Dear colleague,

Your thickness readings determine both Deal–Grove constants as soon as they cover two different oxidation times. How well they do so follows from the Fisher matrix, which also tells us when to take out the next wafers.

**The data and the model**

Take $N=6$ wafers of heavily phosphorus-doped silicon, oxidised in steam at 1173 K. The readings below are made for this exercise and rounded to whole nanometres, so the constants inferred from them describe a model system and are not material data.

| Wafer | Time $t_i$ (s) | Reading $y_i$ (nm) |
|---|---|---|
| 1 | 120 | 35 |
| 2 | 240 | 59 |
| 3 | 480 | 106 |
| 4 | 3600 | 394 |
| 5 | 7200 | 585 |
| 6 | 14400 | 866 |

I take the times as free of error. Each reading differs from the true thickness $x_i$ by an independent Gaussian error $\varepsilon_i$ of zero mean and assumed standard deviation $\sigma$ = 2 nm, rounding included.

In the model a planar oxide grows from zero thickness. The oxidant has a fixed concentration $c_0$ at the outer surface, crosses the oxide in a quasi-steady state with diffusivity $D$, and is consumed at the interface with flux $\kappa c_s$, where $c_s$ is its concentration there. A unit volume of oxide takes up $n$ oxidant molecules. Phosphorus enters through the values of these coefficients, which I take to be equal on all wafers and constant during growth.

The flux balance $D(c_0-c_s)/x=\kappa c_s=n\,dx/dt$ gives $dx/dt=B/(2x+A)$, with $B=2Dc_0/n$ and $A=2D/\kappa$. Integration yields

$$\frac{x^2}{B}+\frac{x}{k}=t,\qquad k=\frac BA=\frac{\kappa c_0}{n}. \tag{1}$$

Multiplying $D$ and $\kappa$ by a common factor and dividing $c_0$ by it changes neither $B$ nor $k$. Thicknesses therefore cannot separate these three coefficients, and our unknowns are the parabolic constant $B$ and the linear constant $k$.

**The fit**

The positive root of (1) is

$$x_i=\frac A2\,g_i,\qquad g_i=\sqrt{1+t_i/\tau}-1,\qquad \tau=\frac{A^2}{4B}.$$

Maximising the likelihood means minimising $\chi^2=\sum_i(y_i-x_i)^2/\sigma^2$. At fixed $\tau$ the model is linear in $A$, so

$$A=\frac{2\sum_i y_ig_i}{\sum_i g_i^2},\qquad \sigma^2\chi^2=\sum_i y_i^2-\frac{\left(\sum_i y_ig_i\right)^2}{\sum_i g_i^2}.$$

Minimising the last expression over $\tau$ gives $\tau$ = 137 s and $A$ = 186 nm. Hence $B=A^2/4\tau$ = 63.1 nm²/s and $k$ = 0.339 nm/s. The minimum is $\chi^2$ = 4.4. To first order in the errors it follows a chi-square distribution with $N-2=4$ degrees of freedom, and our value lies within one standard deviation, $\sqrt8$, of the mean 4.

**What the readings can distinguish**

I use the parameters $\theta=(\ln B,\ln k)$, whose small changes are relative changes of the constants. Differentiating (1) at fixed $t$ and multiplying by $B$ gives

$$(2x+A)\,dx=x^2\,d\ln B+Ax\,d\ln k.$$

The sensitivities, each taken with the other parameter fixed, are thus

$$u=\frac{\partial x}{\partial\ln B}=\frac{x^2}{2x+A},\qquad v=\frac{\partial x}{\partial\ln k}=\frac{Ax}{2x+A}. \tag{2}$$

Let $J$ be the $N\times2$ matrix with rows $(u_i,v_i)$. The gradient of the log-likelihood is $J^{\mathsf T}\varepsilon/\sigma^2$, and its covariance is the Fisher matrix $F=J^{\mathsf T}J/\sigma^2$. Lagrange's identity, $\sum u_i^2\sum v_i^2-(\sum u_iv_i)^2=\sum_{i<j}(u_iv_j-u_jv_i)^2$, then gives

$$\det F=\frac1{\sigma^4}\sum_{i<j}\left[\frac{A\,x_ix_j\,(x_i-x_j)}{(2x_i+A)(2x_j+A)}\right]^2. \tag{3}$$

For finite positive $A$, the determinant is positive if and only if at least two nonzero thicknesses differ. Without noise two such points fix the constants uniquely, since (1) makes $t/x$ a straight line in $x$ with slope $1/B$ and intercept $1/k$. Repeating a single oxidation time leaves $F$ singular: the change $d\ln k=-(x/A)\,d\ln B$ moves no thickness to first order.

**How the errors carry through**

Because $u=(x/A)v$, the sums in $F$ reduce to a total weight, a weighted mean thickness and a weighted spread:

$$W=\sum_i v_i^2,\qquad \bar x=\frac1W\sum_i v_i^2x_i,\qquad \Delta^2=\frac1W\sum_i v_i^2(x_i-\bar x)^2.$$

In these terms

$$F=\frac{W}{\sigma^2A^2}\begin{pmatrix}\bar x^2+\Delta^2&A\bar x\\A\bar x&A^2\end{pmatrix},\qquad F^{-1}=\frac{\sigma^2}{W\Delta^2}\begin{pmatrix}A^2&-A\bar x\\-A\bar x&\bar x^2+\Delta^2\end{pmatrix}. \tag{4}$$

To first order in the errors, the minimum of $\chi^2$ moves by $\delta\theta=(J^{\mathsf T}J)^{-1}J^{\mathsf T}\varepsilon$, that is,

$$\delta\ln B=\frac{A}{W\Delta^2}\sum_i v_i(x_i-\bar x)\,\varepsilon_i,\qquad \delta\ln k=\frac{1}{W\Delta^2}\sum_i v_i\left[\Delta^2-\bar x(x_i-\bar x)\right]\varepsilon_i. \tag{5}$$

For our independent errors the covariance of $\delta\theta$ is $\sigma^2(J^{\mathsf T}J)^{-1}=F^{-1}$, so at this order the fit attains the Cramér–Rao bound for unbiased estimators. The standard deviations and the correlation coefficient are

$$\sigma_{\ln B}=\frac{\sigma A}{\Delta\sqrt W},\qquad \sigma_{\ln k}=\frac{\sigma\sqrt{\bar x^2+\Delta^2}}{\Delta\sqrt W},\qquad \rho=-\frac{\bar x}{\sqrt{\bar x^2+\Delta^2}}. \tag{6}$$

I evaluate them for three sets of wafers, using the constants and thicknesses of the six-point fit throughout.

| Wafers | $\bar x$ (nm) | $\Delta$ (nm) | $\sigma_{\ln B}$ (%) | $\sigma_{\ln k}$ (%) | $\rho$ |
|---|---|---|---|---|---|
| 1–3 | 81.0 | 27.0 | 21 | 9.5 | -0.95 |
| 4–6 | 632 | 194 | 1.4 | 4.9 | -0.96 |
| 1–6 | 529 | 277 | 0.87 | 2.8 | -0.89 |

The full set gives $B$ = (63.1 ± 0.6) nm²/s and $k$ = (0.339 ± 0.010) nm/s, each with one standard deviation.

The short runs alone leave $B$ more than ten times as uncertain as the long runs do. To see why, let $X$ be the largest thickness in a set. The weighted mean minimises the weighted sum of squares, and $v_i<x_i$, so $W\Delta^2<\sum_i x_i^2(X-x_i)^2\le NX^4/16$. For $k$, (2) gives $v_i<A/2$ and (6) gives $\sigma_{\ln k}>\sigma/\sqrt W$. Together these yield

$$\sigma_{\ln B}>\frac{4\sigma A}{\sqrt N\,X^2},\qquad \sigma_{\ln k}>\frac{2\sigma}{\sqrt N\,A}.$$

Thin oxides thus hide $B$, while the error of $k$ has a floor that no choice of times removes, here 0.88 % for six wafers. If a change of doping raises $\kappa$ at fixed $D$, then $A$ falls and this floor rises in proportion to $\kappa$.

Please pass the correlation to the simulator along with the constants. A predicted thickness $x$ has the variance

$$(u,v)\,F^{-1}(u,v)^{\mathsf T}=\frac{\sigma^2v^2}{W}\left[1+\frac{(x-\bar x)^2}{\Delta^2}\right].$$

At the longest time this means a standard deviation of 1.7 nm, whereas dropping the off-diagonal elements of (4) would give 4.1 nm.

**Errors that repetition does not reduce**

Suppose all readings share an assumed zero offset of +1 nm. Setting every $\varepsilon_i$ in (5) equal to it shifts $B$ by −0.29 % and $k$ by 2.3 %. Repeating the whole series $m$ times divides the standard deviations (6) by $\sqrt m$ and leaves these shifts unchanged.

A wrong thickness scale, $y_i\to\lambda y_i$, turns the fitted constants into $\lambda^2B$ and $\lambda k$, because that substitution leaves (1) unchanged. The rescaled curve is again a Deal–Grove curve, so the residuals cannot determine $\lambda$, and the scale has to be calibrated separately.

**The next six wafers**

Keep the longest time, with fitted thickness $X$ = 865 nm, for three wafers, and give the other three a common shorter time with thickness $x$. I choose $x$ to maximise $\det F$, which minimises the area of the error ellipse. Nine pairs contribute equally to (3), and their dependence on $x$ is the square of $x(X-x)/(2x+A)$. This function vanishes at $x=0$ and $x=X$, and

$$\frac{d}{dx}\,\frac{x(X-x)}{2x+A}=\frac{AX-2Ax-2x^2}{(2x+A)^2}.$$

The single maximum between them has $x^2+Ax=AX/2$. By (1) the left side equals $Bt$, so the best shorter time is

$$t^*=\frac{X}{2k}.$$

With the fitted constants, $t^*$ = 1275 s and the oxide is 206 nm thick. This plan multiplies $\det F$ by 2.7 relative to the first series. With the same number of wafers and the same longest time, it lowers the error of $B$ from 0.87 % to 0.64 % and that of $k$ from 2.8 % to 2.4 %.

The relative standard deviations (6) of $B$ and $k$ are plotted against the shorter time given to three wafers, with the other three held at 14400 s, $\sigma$ = 2 nm and the fitted constants. Both have broad minima close to $t^*$, so the time that minimises the area of the error ellipse is also nearly the best for each constant alone. The choice is not critical, since both errors stay below those of the first series, marked by the horizontal lines, from half to twice $t^*$.

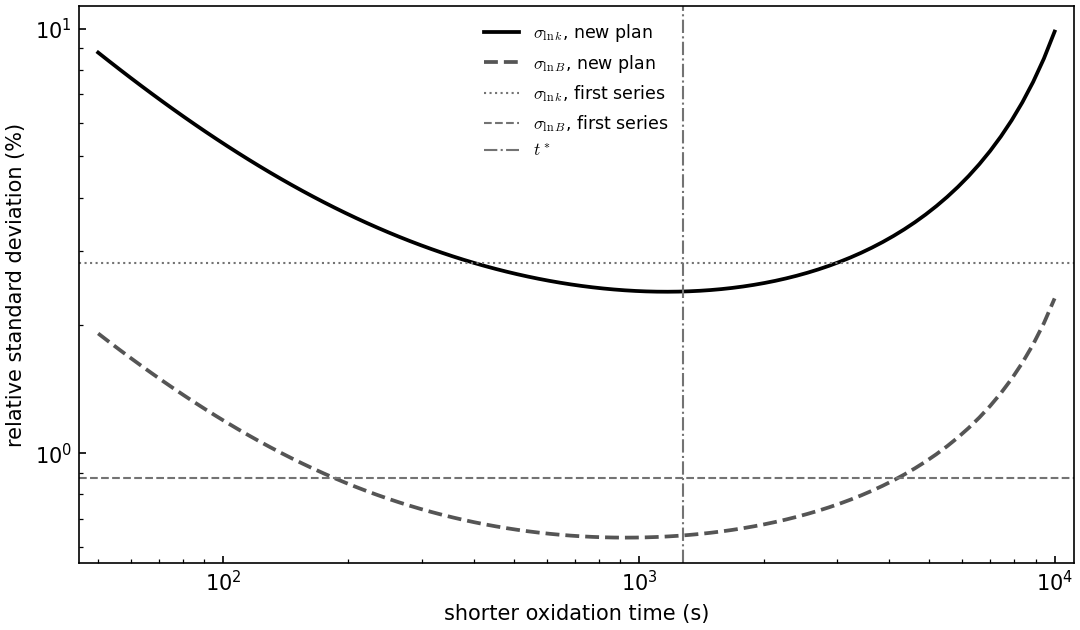

